## Response of a floating-gate synapse to changes in programming and reading

### The update law

Consider a model floating-gate cell programmed by hot electrons. A stored charge $Q\le 0$ shifts the threshold voltage by $V_T=-Q/C$, where $C$ is the capacitance between control gate and floating gate. With constant capacitances and the other terminal biases fixed, the floating-gate potential is a function of $CV_G+Q=C(V_G-V_T)$, where $V_G$ is the control-gate voltage.

We assume an injection current of magnitude $I=I_0\exp[(\delta-V_T)/V_c]$. Here $\delta$ is the rise of the programming gate voltage above its baseline, and $I_0$ and $V_c$ are positive constants. The pulses are identical rectangles of width $\tau$, and the stored charge stays fixed between pulses and during reading. With $t$ the accumulated pulse time and $m=t/\tau$, the charge balance $C\,dV_T/dt=I$ becomes

$$\frac{dV_T}{dm}=r\,e^{-V_T/V_c},\qquad r=\frac{I_0\tau}{C}\,e^{\delta/V_c}.$$

The variable $u=e^{V_T/V_c}$ obeys $du/dm=r/V_c$, so every pulse adds the same amount to $u$. Starting from $V_T=0$, after $m$ pulses $u=1+x$ and

$$V_T=V_c\ln(1+x),\qquad x=\frac{rm}{V_c}. \tag{1}$$

The update is self-limiting in that its rate falls as $r/(1+x)$.

The cell is read in subthreshold, with a current proportional to $\exp[q(V_G-V_T)/nkT]$. Here $q$ is the elementary charge, $k$ Boltzmann's constant, $T$ the read temperature and $n$ a constant slope factor referred to the control gate. The weight $w$ is this current divided by that of an identical uncharged cell, also in subthreshold, at the same bias and temperature:

$$w=e^{-qV_T/nkT}=(1+x)^{-p},\qquad p=\frac{qV_c}{nkT}. \tag{2}$$

### Question

Take $V_c$ = 0.1 V, $T$ = 300 K and $m$ = 100, with the assumed values $r$ = 10 mV per pulse and $n$ = 1.5. The model then has $x$ = 10, $p$ = 2.58, $V_T$ = 240 mV and $w$ = 0.00206. How do $V_T$ and $w$ respond to each of these changes, made separately at fixed $m$?

- (a) The pulse width is doubled.
- (b) The programming gate voltage is raised by $\delta$ = 50 mV.
- (c) $V_c$ is doubled at fixed $r$.
- (d) The cell starts from a residual shift $V_0$ = 50 mV.
- (e) The programmed cell is read at $T'$ = 360 K.

### Prediction by reasoning

Primes mark values after the change, and $\Delta V_T=V_T'-V_T$; unprimed symbols keep their baseline values. At fixed temperature, Eq. (2) gives $w'/w=e^{-q\Delta V_T/nkT}$, so each 89.3 mV of additional shift lowers the weight tenfold.

**(a)** Doubling $\tau$ doubles $r$ and hence $x$. The quantity $u=1+x$ grows by less than a factor of two, so $0<\Delta V_T<V_c\ln 2$. The weight falls, by a factor that approaches $2^{-p}$ = 0.167 at large $x$.

**(b)** Now $x$ is multiplied by $e^{\delta/V_c}$, and the same argument gives $0<\Delta V_T<\delta$. The weight falls. At large $x$ the shift approaches $\delta$: the extra stored charge cancels the extra gate voltage.

**(c)** The initial rate is unchanged, but the rate at every $V_T>0$ is higher, so the threshold rises and the weight falls. For the size, first double both $r$ and $V_c$, which preserves $x$ and doubles $V_T$. Then halve $r$ again, which by (a) removes less than $2V_c\ln 2$. Hence $\Delta V_T>V_T-2V_c\ln 2$, a bound approached at large $x$.

**(d)** The cell begins with a lead of $e^{V_0/V_c}-1$ in $u$. This lead stays constant while $u$ grows, so its effect on $\ln u$ fades. Since $\ln(1+y)<y$ for $y>0$, we have $0<\Delta V_T<V_c(e^{V_0/V_c}-1)/(1+x)$, and the weight is lowered.

**(e)** The stored charge, and with it $V_T$, is unchanged, while $p$ falls as $1/T$. Thus $w'=w^{T/T'}$, and because $w<1$ the weight rises. It lies 2.69 decades below unity and should regain the fraction $1-T/T'$ of them, or 0.448 decades.

### Calculation

Inserting the changed parameters in Eq. (1), or the changed initial value of $u$ in case (d), gives:

| Change | $V_T'$ | Predicted $\Delta V_T$ (mV) | Calculated $\Delta V_T$ (mV) | $w'/w$ |
|---|---|---|---|---|
| (a) | $V_c\ln(1+2x)$ | below 69.3 | 64.7 | 0.189 |
| (b) | $V_c\ln(1+xe^{\delta/V_c})$ | below 50 | 46.4 | 0.303 |
| (c) | $2V_c\ln(1+x/2)$ | above 101 | 119 | 0.0470 |
| (d) | $V_c\ln(e^{V_0/V_c}+x)$ | below 5.90 | 5.73 | 0.863 |
| (e) | $V_c\ln(1+x)$ | 0 | 0 | 2.80 |

Every sign and bound is confirmed. Cases (b) and (d) apply equal voltage offsets, yet 92.7 percent of the gate offset appears in the final threshold, against 11.5 percent of the initial offset. At the baseline value $x$ = 10, the update thus suppresses the offset in the starting state but passes on most of the offset in pulse amplitude.

The bounds predicted for cases (a), (b) and (d) hold at every pulse count, as the plot of $\Delta V_T$ against $m$ shows for $V_c$ = 0.1 V, a baseline $r$ = 10 mV per pulse and $\delta=V_0$ = 50 mV. The shifts from a doubled pulse width and a raised gate voltage climb toward $V_c\ln 2$ and $\delta$, while the effect of the residual shift decays from $V_0$ toward zero. The curves for the two equal offsets cross at $x=1$, or $m$ = 10, beyond which the gate offset has the larger effect.

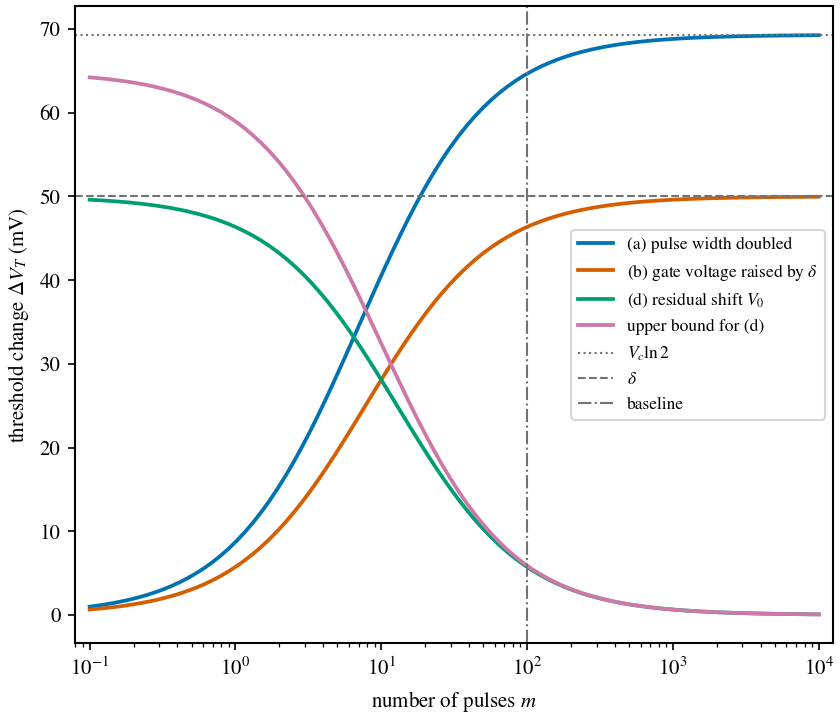

In case (e) the factor $w'/w=w^{T/T'-1}$ depends on the stored weight. A cell that has received 10 pulses gains a factor of 1.35 instead of 2.80, so no common output gain can restore both weights.

For small changes, differentiating Eq. (2) gives

$$\frac{\partial\ln w}{\partial\ln r}=-\frac{px}{1+x},\qquad \frac{\partial\ln w}{\partial\ln V_c}=-p\left[\ln(1+x)-\frac{x}{1+x}\right],\qquad \frac{\partial\ln w}{\partial\ln T}=p\ln(1+x).$$

At the baseline these sensitivities are −2.34, −3.84 and 6.18. They sum to zero, because scaling $r$, $V_c$ and $T$ by a common factor leaves both $x$ and $p$ unchanged.